## Scallop smoothing by isotropic silicon removal

### Problem

The sidewall of a through-silicon via carries a periodic row of circular-arc scallops, concave towards the via. A wet isotropic etch removes silicon before the liner is deposited.

Data:

- scallop pitch along the via axis: $p =$ 500 nm
- initial arc radius (assumed for this model wall): $R =$ 300 nm
- silicon removed, measured along the surface normal: $e =$ 200 nm
- target scallop depth for part 4: $d_t =$ 30 nm

Premises:

- The etch front moves at the same normal speed everywhere, whatever the crystal direction.
- The row is long enough to be treated as infinite.
- The arc centres lie on a straight line parallel to the via axis, inside the via, and $R \ge p/2$.

Conventions: scallop depth $d$ is the distance from cusp tip to trough, perpendicular to the via axis. Cusp angle $\theta$ is the angle inside the silicon at the tip.

Find:

1. the depth and cusp angle before the etch;
2. the depth and cusp angle after it;
3. how far trough and cusp retreat, and the error of the estimate $p^2/[8(R+e)]$;
4. the total removal that brings the depth to $d_t$.

### Solution

**Geometry.** Work in a section through the via axis. Let $z$ run along the axis and $x$ point into the silicon, with $x=0$ on the line of arc centres. The centres sit at $z=np$, with $n$ an integer.

Since $R\ge p/2$, neighbouring discs of radius $R$ meet. The open region is therefore the union of

- the half-plane $x\le 0$, and
- all discs of radius $R$ about the centres.

**Moving the front.** Removal by $e$ at uniform normal speed takes away every silicon point within distance $e$ of the original open region.

The section suffices for a round via. Points at radii $r, r'$, azimuth difference $\varphi$ and axial separation $\Delta z$ have squared distance

$$r^2+r'^2-2rr'\cos\varphi+(\Delta z)^2,$$

which is least at $\varphi=0$. The nearest open point thus lies in the same section.

Points within $e$ of a disc of radius $R$ form a disc of radius

$$\rho = R+e .$$

Points within $e$ of the half-plane form $x\le e$. This adds nothing beyond the enlarged discs: every $z$ lies within $p/2$ of some centre, so the discs reach at least to

$$\sqrt{\rho^2-\tfrac{p^2}{4}}=\sqrt{e^2+2Re+R^2-\tfrac{p^2}{4}}\;\ge\; e .$$

The new wall is again a row of arcs, with the same centres and pitch and with radius $\rho$.

**Depth.** The trough lies at $x=\rho$. The cusp lies midway between two centres, at

$$x_c=\sqrt{\rho^2-\tfrac{p^2}{4}} .$$

Hence

$$\boxed{\,d=R+e-\sqrt{(R+e)^2-\tfrac{p^2}{4}}\,}$$

Setting $e=0$ gives the initial depth.

**Cusp angle.** On the arc $x=\sqrt{\rho^2-z^2}$ the slope at $z=p/2$ is

$$\frac{dx}{dz}=-\frac{p}{2x_c}.$$

The neighbouring arc has the opposite slope there. The silicon wedge has half-angle $\theta/2$ about the $x$ direction, with $\tan(\theta/2)=2x_c/p$, so

$$\theta = 2\arccos\frac{p}{2(R+e)} .$$

For finite $\rho$ this is less than $\pi$: the cusp remains a corner. It opens as $e$ grows, and $\theta\to\pi$ as $\rho\to\infty$.

#### 1. Before the etch

Cusp position:

$$x_{c,0}=\sqrt{(300\ \mathrm{nm})^2-\tfrac14(500\ \mathrm{nm})^2}=165.8\ \mathrm{nm}$$

Depth:

$$d_0=300\ \mathrm{nm}-165.8\ \mathrm{nm}=134.2\ \mathrm{nm}$$

Cusp angle: $\theta_0=$ 67.1°.

#### 2. After the etch

New radius:

$$\rho=300\ \mathrm{nm}+200\ \mathrm{nm}=500\ \mathrm{nm}$$

Cusp position:

$$x_{c,1}=\sqrt{(500\ \mathrm{nm})^2-\tfrac14(500\ \mathrm{nm})^2}=433.0\ \mathrm{nm}$$

Depth:

$$d_1=500\ \mathrm{nm}-433.0\ \mathrm{nm}=67.0\ \mathrm{nm}$$

Cusp angle: $\theta_1=$ 120.0°.

The depth falls to 0.499 of its initial value. The tip is blunter, but still a corner.

#### 3. Retreat and large-radius estimate

**Retreat.** The trough retreats by $e=$ 200 nm. The cusp retreats by

$$x_{c,1}-x_{c,0}=433.0\ \mathrm{nm}-165.8\ \mathrm{nm}=267.2\ \mathrm{nm}.$$

This exceeds $e$ because the flanks meet the mid-plane $z=p/2$ obliquely: per unit of removal along their normals, the cusp moves along $x$ by $\partial x_c/\partial\rho=\rho/x_c>1$. The radius from an arc centre to the new cusp crosses the old arc at axial distance

$$z'=\frac{R}{R+e}\,\frac p2=150.0\ \mathrm{nm}$$

from the trough. The old surface between $z'$ and the old cusp at $p/2=$ 250 nm leaves no trace in the new wall. Its normals, followed for the length $e$, end beyond the mid-plane $z=p/2$, inside the neighbouring enlarged disc.

**Estimate.** Squaring $\rho-d=x_c$ gives

$$d\,(2\rho-d)=\frac{p^2}{4}
\quad\Longrightarrow\quad
\frac{p^2}{8\rho}=d\left(1-\frac{d}{2\rho}\right).$$

For $\rho\gg p/2$ the ratio $d/(2\rho)$ tends to zero and $d\to p^2/(8\rho)$. At finite $\rho$ the estimate is too low by the fraction $d/(2\rho)$ of the true depth. Here

$$\frac{p^2}{8\rho}=\frac{(500\ \mathrm{nm})^2}{8\,(500\ \mathrm{nm})}=62.5\ \mathrm{nm},$$

which is 6.7 % below $d_1$.

#### 4. Removal for the target depth

The depth falls steadily with $\rho$:

$$\frac{\partial d}{\partial \rho}=1-\frac{\rho}{\sqrt{\rho^2-p^2/4}}<0 .$$

One radius therefore belongs to the target. Solving $d_t(2\rho_t-d_t)=p^2/4$ for it:

$$\rho_t=\frac{d_t}{2}+\frac{p^2}{8d_t}
=15.0\ \mathrm{nm}+1041.7\ \mathrm{nm}
=1056.7\ \mathrm{nm}$$

Total removal:

$$e_t=\rho_t-R=1056.7\ \mathrm{nm}-300\ \mathrm{nm}=756.7\ \mathrm{nm}$$

This is 556.7 nm more than the 200 nm already removed. The trough-to-trough width of the via then exceeds its initial value by $2e_t=$ 1513.3 nm.

The plot below shows the scallop depth against the removal $e$ for $p=$ 500 nm and $R=$ 300 nm, together with the large-radius estimate. The depth falls steeply at first and then ever more slowly, reaching the target $d_t=$ 30 nm at $e_t$. The estimate stays below the exact depth and closes in on it as $e$ grows.

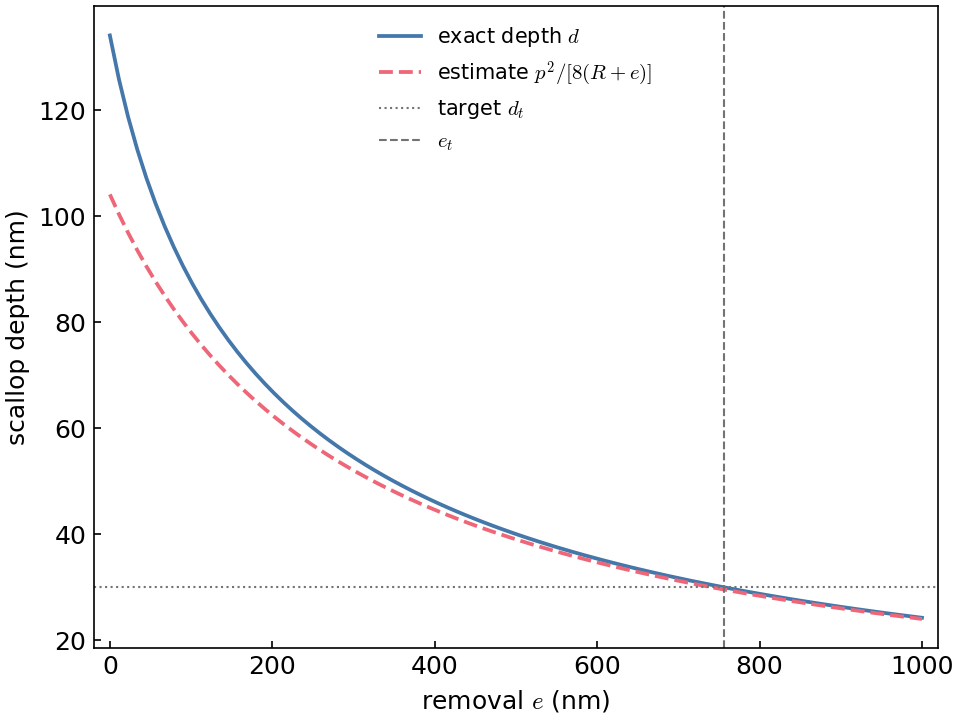

### Results for the model wall

| Quantity | Before | After 200 nm removal |
|---|---|---|
| Arc radius | 300 nm | 500 nm |
| Scallop depth | 134.2 nm | 67.0 nm |
| Cusp angle in silicon | 67.1° | 120.0° |

A depth of 30 nm requires a total removal of 756.7 nm.